The statement. Axial centres along the four ⟨111⟩ axes of silicon, with principal values g∥ and g⊥, give one resonance line when the magnetic field is along [100], the normal of the Si(100)–SiO₂ interface. The line lies at

g₀ = √[(g∥² + 2g⊥²)/3].   (1)

The assumption examined here is that the field is parallel to [100].

At "axial centres". The Pb0 centre is modelled as an isolated spin 1/2 on a silicon dangling bond, with the Zeeman energy as its whole Hamiltonian:

H = βB b·G·S,   G = g⊥1 + (g∥ − g⊥) n nᵀ.

Here β is the Bohr magneton, B the field strength, b the unit vector along the field, S the spin in units of ħ, 1 the unit matrix and n the unit vector along the bond. All centres share the same g∥ and g⊥, with g∥ ≠ g⊥. The axes x, y, z run along [100], [010], [001]. Since n and −n give the same G, the eight ⟨111⟩ directions reduce to four axes,

n = (1, s, t)/√3,   s = ±1, t = ±1.

The four axes are taken to contribute with equal weight, and a mean below is a mean over them.

At the squares under the root. Let θ be the angle between n and b. The vector Gb has the component g∥ cos θ along n and a component of size g⊥ sin θ across it. The Hamiltonian is βB|Gb| times the spin component along Gb, whose eigenvalues are ±1/2. The levels are therefore split by gβB, with g = |Gb|:

g² = g∥² cos²θ + g⊥² sin²θ = g⊥² − (g⊥² − g∥²)(n·b)².   (2)

At a fixed microwave frequency ν, and with h the Planck constant, the resonance field is

B = hν/(βg).   (3)

At "one line": where the assumption enters. Equations (2) and (3) hold for any field direction. The assumption is used in the next step, b = (1, 0, 0). It gives (n·b)² = 1/3 for every s and t, and (2) becomes (1).

For a general unit vector b = (b₁, b₂, b₃),

(n·b)² = (1 + 2s b₁b₂ + 2t b₁b₃ + 2st b₂b₃)/3.   (4)

Multiplying by s, t or st and taking the mean isolates 2b₁b₂/3, 2b₁b₃/3 or 2b₂b₃/3. If the four values of (n·b)² are equal, these three means vanish, so b has a single nonzero component. The four lines thus coincide if and only if the field lies along a cube axis.

At "along [100]": the assumption dropped. Tilt the field by an angle δ, at an azimuth φ measured from [010] towards [001]:

b = (cos δ, sin δ cos φ, sin δ sin φ).

Angles in formulas are in radians. Equation (4) becomes (n·b)² = (1 + w)/3, where

w = u sin 2δ + st sin 2φ sin²δ,   u = s cos φ + t sin φ.

Define the anisotropy parameter ε and the aligned resonance field B₀ by

ε = (g⊥² − g∥²)/(g∥² + 2g⊥²),   B₀ = hν/(βg₀).

Then (2) and (3) give, with no expansion,

g² = g₀²(1 − εw),   B = B₀/√(1 − εw).   (5)

The means of s, t and st are zero, so the mean of w is zero. At any tilt, (1) is still the root mean square of the four g values.

At the first correction. For δ ≪ 1, insert w = 2uδ + st sin 2φ δ² + O(δ³) into (1 − εw)^(−1/2) = 1 + εw/2 + 3ε²w²/8 + …. With K = εB₀,

B − B₀ = Kuδ + (K/2)(st sin 2φ + 3εu²)δ² + O(δ³).   (6)

The first correction is Kuδ, linear in the tilt. The corresponding change of g is −g₀εuδ.

The reason for a linear term is seen in (2), which gives d(g²)/dθ = (g⊥² − g∥²) sin 2θ. This slope vanishes for a field along or across the bond. At the merging angle, θ = 54.7°, the factor sin 2θ equals 2√2/3. The merged line is a crossing of branches at which the g value of each axis still varies with its own θ.

At the pattern of the split lines. To first order the four shifts are ±Kδ(cos φ + sin φ) and ±Kδ(cos φ − sin φ).

For a tilt towards [010], φ = 0, they form two lines of equal weight, separated by 2|K|δ.

For a tilt towards [011], φ = π/4, they form three lines with weights 1 : 2 : 1. The outer pair is separated by 2√2|K|δ. If g⊥ > g∥, the line of the [111] axis moves to higher field, because the field turns towards that axis and its g moves towards g∥.

Since u² = 1 + st sin 2φ, the mean of u² is 1, while the mean of u is 0. Two consequences hold at every azimuth. The root mean square shift is |K|δ to first order. The centroid has no first-order shift, and by (6) its leading displacement is (3/2)ε²B₀δ².

At "line", when the splitting is unresolved. Give each component the same Gaussian absorption profile f(B), of unit area and standard deviation σ. The extrema of the derivative df/dB are then 2σ apart; this distance is the peak-to-peak width.

Let |K|δ ≪ σ and expand the four shifted profiles about their centroid. The terms linear in the shifts cancel in the mean, which leaves f + (K²δ²/2) d²f/dB² through order δ². A normalised Gaussian obeys ∂f/∂(σ²) = (1/2) d²f/dB², so to this order the sum is a Gaussian of variance σ² + K²δ². The peak-to-peak width grows by the fraction

p = (Kδ/σ)²/2.   (7)

A splitting linear in the tilt thus appears as a broadening quadratic in the tilt.

At "line", when it comes apart. For φ = 0 the spectrum consists of two equal Gaussians at distances ±a from their midpoint. With x the field measured from that midpoint, their sum is proportional to exp(−x²/(2σ²)) cosh(ax/σ²). The second derivative of this function at x = 0 is (a² − σ²)/σ⁴, so a central dip opens in the absorption when a exceeds σ. To first order a = |K|δ, and the dip opens at

δ = σ/|K|.   (8)

At the size of the correction at 20 GHz. Take a model centre with the assumed values g∥ = 2.002 and g⊥ = 2.009, an assumed width σ = 0.25 mT and an assumed tilt of 1°. The numbers that follow belong to this model:

g₀ = 2.00667,   B₀ = 712.1 mT,   ε = 0.00232.

The coefficient K is 1.66 mT per radian, or 0.0289 mT per degree. At the assumed tilt the root mean square shift is the fraction 4.06 × 10⁻⁵ of B₀. The two lines at φ = 0 are 0.0578 mT apart, and the outer lines at φ = π/4 are 0.0817 mT apart.

For φ = π/4 the shifts B − B₀ compare as follows.

s = t = 1: first order 0.04085 mT; from (5), 0.04110 mT.
s = −t (two axes): first order 0; from (5), −2.52 × 10⁻⁴ mT.
s = t = −1: first order −0.04085 mT; from (5), −0.04059 mT.

For the outer lines the first-order change of g has the size 1.15 × 10⁻⁴, and the second-order term of (6) is 0.63 % of the first-order term in magnitude. The centroid moves by 1.8 × 10⁻⁶ mT, less than a ten-thousandth of the shift of an outer line.

The plot below follows the shifts from (5) to larger tilts at φ = π/4, for the same model centre at 20 GHz, together with the first-order shifts ±√2Kδ of the outer lines. The single line at δ = 0 splits into three, and the outer two move apart linearly in the tilt. At the larger tilts shown, both outer lines lie on the high-field side of their first-order values, while the middle line, which has no first-order shift, moves slightly to lower field.

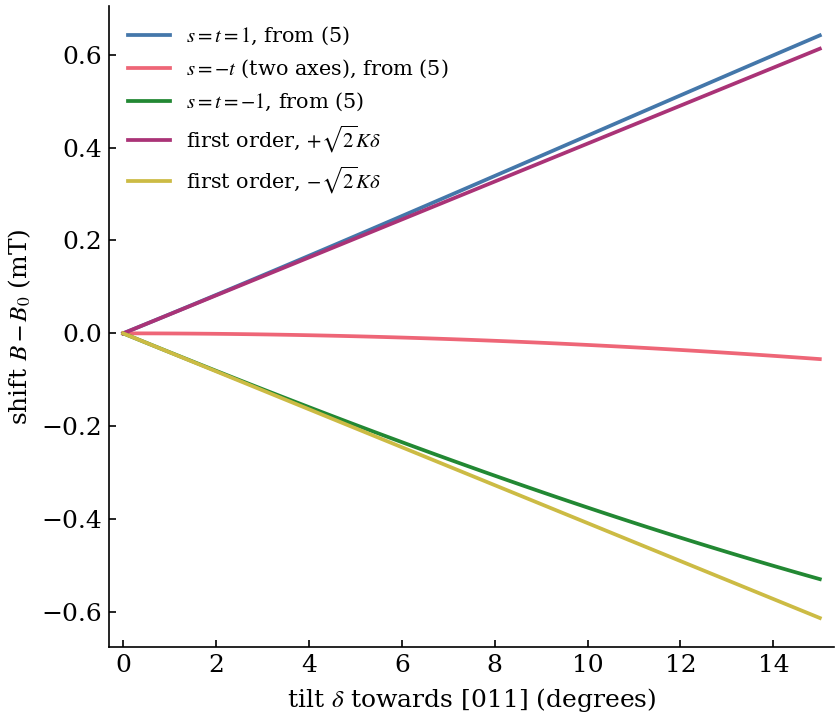

At what the model spectrum shows. The ratio Kδ/σ is 0.116, and (7) gives a broadening of 0.668 %. Locating the extrema of the derivative of the four summed Gaussians, centred at the fields (5) with φ = π/4, gives 0.671 %. By (7), keeping the broadening below 1 % requires a tilt below 1.2°. At φ = 0 the central dip opens at 8.65° according to (8), and at 8.79° when the separation is taken from (5).

Since ε does not depend on ν, K is proportional to the frequency. At fixed σ, the tilt allowed by (7) and the tilt (8) both fall as 1/ν.